# An electron leaving Na⁺: when is the Coulomb potential short range?

## Problem

An electron of mass $m$ leaves a Na⁺ ion in the extraction field of an imaging spectrometer. Assume a nonrelativistic model in which the ion is a fixed point charge at the origin and a uniform field fills all space. In three dimensions,

$$H=H_0+V,\qquad H_0=\frac{\mathbf p^2}{2m}-Fx,\qquad V=-\frac{\kappa}{r^{\mu}},$$

with $\kappa>0$ and $0<\mu<3/2$, so that $V$ is square integrable near the origin. The ion has $\mu=1$ and $\kappa=e^2/4\pi\varepsilon_0$.

A field of strength $\mathcal E$ = 100 V/cm pushes the electron along $+x$ with force $F=e\mathcal E$. At $t=0$ the electron is on the $x$ axis at $x_0$ = 100 nm, moving outward with kinetic energy $K$ = 1 eV.

1. For $F=0$, find when the ordinary wave operator exists and when a Dollard phase suffices instead.
2. For $F>0$, find a range of $\mu$ that needs no modification.
3. Compute the Coulomb phase $\Phi=-\hbar^{-1}\int_0^tV\,ds$ along the classical path of $H_0$, with and without the field, at 0.1, 1 and 10 ns and as $t\to\infty$.

## Solution

### Step 1. No field

Let $\psi_0(t)=e^{-iH_0t/\hbar}\psi$ with $\|\psi\|=1$, and $\Omega(t)=e^{iHt/\hbar}e^{-iH_0t/\hbar}$. Call $V$ *short range* if the ordinary wave operator, the strong limit of $\Omega(t)$ as $t\to\infty$, exists. Differentiation gives

$$\frac{d}{dt}\Omega(t)\psi=\frac{i}{\hbar}e^{iHt/\hbar}V\psi_0(t).\tag{1}$$

The limit therefore exists if $\int^\infty\|V\psi_0\|\,dt$ converges for a dense set of states (Cook's criterion). Choose smooth momentum amplitudes with compact support excluding $\mathbf p=0$.

> **Predict:** How fast does $\|V\psi_0\|$ fall?

By the stationary-phase theorem, the packet concentrates at $\mathbf r=\mathbf pt/m$, with tails that decay faster than any power of $t$. Hence $\|V\psi_0\|\sim t^{-\mu}$, which is integrable for $\mu>1$.

For $\mu\le1$, suppose that $\Omega(t)\psi$ had a limit $\chi$. By (1), the overlap $\langle\chi|\Omega(t)\psi\rangle$ would change at the rate $(i/\hbar)\langle\psi_0|V|\psi_0\rangle+o(t^{-\mu})$. The leading term is a nonzero constant times $t^{-\mu}$, so the overlap of two unit vectors would diverge, a contradiction. **Without a field, the ordinary wave operator needs $\mu>1$.**

### Step 2. The Dollard phase

For $\mu\le1$, multiply the momentum amplitude of $\psi_0$ by $e^{i\Phi_D}$, where, for a fixed $\tau>0$,

$$\Phi_D=-\frac1\hbar\int_\tau^tV\!\left(\frac{\mathbf ps}{m}\right)ds=\frac{\kappa}{\hbar}\left(\frac mp\right)^{\mu}\frac{t^{1-\mu}-\tau^{1-\mu}}{1-\mu}.$$

At $\mu=1$ this becomes $(\kappa m/\hbar p)\ln(t/\tau)$. In (1), $V$ is now replaced by $V(\mathbf r)-V(\mathbf pt/m)$.

> **Predict:** Which power of $t$ survives this subtraction?

The new phase displaces the stationary point by $-\hbar\nabla_{\mathbf p}\Phi_D\sim t^{1-\mu}$. Multiplying by $|\nabla V|\sim t^{-\mu-1}$ gives a Cook integrand of order $t^{-2\mu}$, or $t^{-2}\ln t$ at $\mu=1$. **The Dollard phase suffices for $\mu>1/2$.**

### Step 3. With the field

> **Predict:** How must a free packet be shifted and boosted to describe constant acceleration?

Shift it by $Ft^2/2m$ and add momentum $Ft$. With $y$ and $z$ suppressed, try

$$\psi_0=e^{i[Ftx-g(t)]/\hbar}\,\psi_{\rm free}\!\left(x-\frac{Ft^2}{2m},t\right).$$

Moving the exponential to the left turns the two sides of the Schrödinger equation into operators on $\psi_{\rm free}$:

$$i\hbar\partial_t\to i\hbar\partial_t+\frac{Ft}{m}p_x-Fx+\dot g,$$

$$H_0\to\frac{\mathbf p^2}{2m}+\frac{Ft}{m}p_x-Fx+\frac{F^2t^2}{2m}.$$

They agree when $\dot g=F^2t^2/2m$. With $g(0)=0$ this gives the Avron–Herbst form

$$\psi_0=\exp\!\left[\frac i\hbar\left(Ftx-\frac{F^2t^3}{6m}\right)\right]\psi_{\rm free}\!\left(x-\frac{Ft^2}{2m},t\right).$$

The packet recedes as $t^2$ while its width grows as $t$, so $\|V\psi_0\|\sim\kappa(Ft^2/2m)^{-\mu}\propto t^{-2\mu}$. **With the field, $\mu>1/2$ needs no modification, and the Coulomb potential is short range.**

### Step 4. The phases

Put $v=\sqrt{2K/m}$ and $a=F/m$. Without the field, the path $x=x_0+vt$ gives

$$\Phi_0=\eta\ln\!\left(1+\frac{vt}{x_0}\right),\qquad\eta=\frac{\kappa}{\hbar v}.$$

With the field, since $Fx_0$ = 1 meV is less than $K$, the path factorises with real constants:

$$x=x_0+vt+\frac{at^2}{2}=\frac a2(t+t_-)(t+t_+),$$

$$t_\pm=\frac{v\pm D}{a},\qquad D=\sqrt{v^2-2ax_0}.$$

Then $1/x=D^{-1}[(t+t_-)^{-1}-(t+t_+)^{-1}]$, and integration gives

$$\Phi_F=\frac{\kappa}{\hbar D}\ln\frac{t_+(t+t_-)}{t_-(t+t_+)}\;\longrightarrow\;\frac{\kappa}{\hbar D}\ln\frac{t_+}{t_-}.$$

The data yield:

- $\kappa/\hbar$ = 2.188 × 10⁶ m/s and $v$ = 5.931 × 10⁵ m/s, so $\eta$ = 3.69;
- $a$ = 1.76 × 10¹⁵ m/s² and $D$ = 5.928 × 10⁵ m/s;
- $t_-$ = 0.169 ps and $t_+$ = 674 ps.

> **Predict:** What does each further decade of time add to each phase?

| $t$ (ns) | $\Phi_0$ (rad) | $\Phi_F$ (rad) |
|---|---|---|
| 0.1 | 23.56 | 23.06 |
| 1 | 32.05 | 28.71 |
| 10 | 40.54 | 30.37 |
| $\infty$ | diverges | 30.61 |

Without the field, the gain per decade tends to $\eta\ln10$ = 8.49 rad. With the field, $x>at^2/2$ bounds everything still to come:

$$\Phi_F(\infty)-\Phi_F(t)<\frac{\kappa}{\hbar}\int_t^\infty\frac{2\,ds}{as^2}=\frac{2m\kappa}{\hbar Ft}.$$

At 10 ns this bound is 0.249 rad and the remaining phase is 0.241 rad. In the extraction field, the model's Coulomb phase converges to **30.6 rad**.

The plot below shows both phases against time on a logarithmic axis, for $K$ = 1 eV, $x_0$ = 100 nm and, in $\Phi_F$, $\mathcal E$ = 100 V/cm. The curves nearly coincide until $t$ approaches $t_+$ = 0.674 ns, where the displacement $at^2/2$ due to the field catches up with $vt$. Beyond that time $\Phi_F$ levels off at its limit, while $\Phi_0$ keeps gaining 8.49 rad per decade.

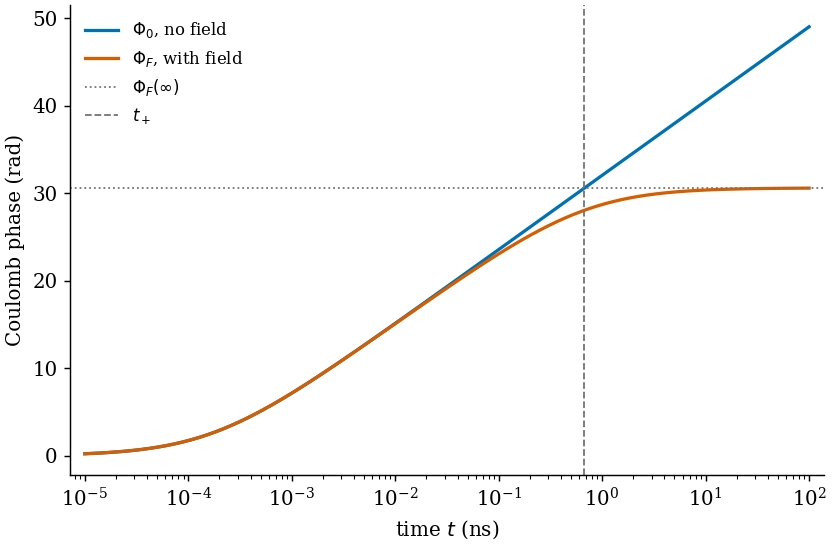

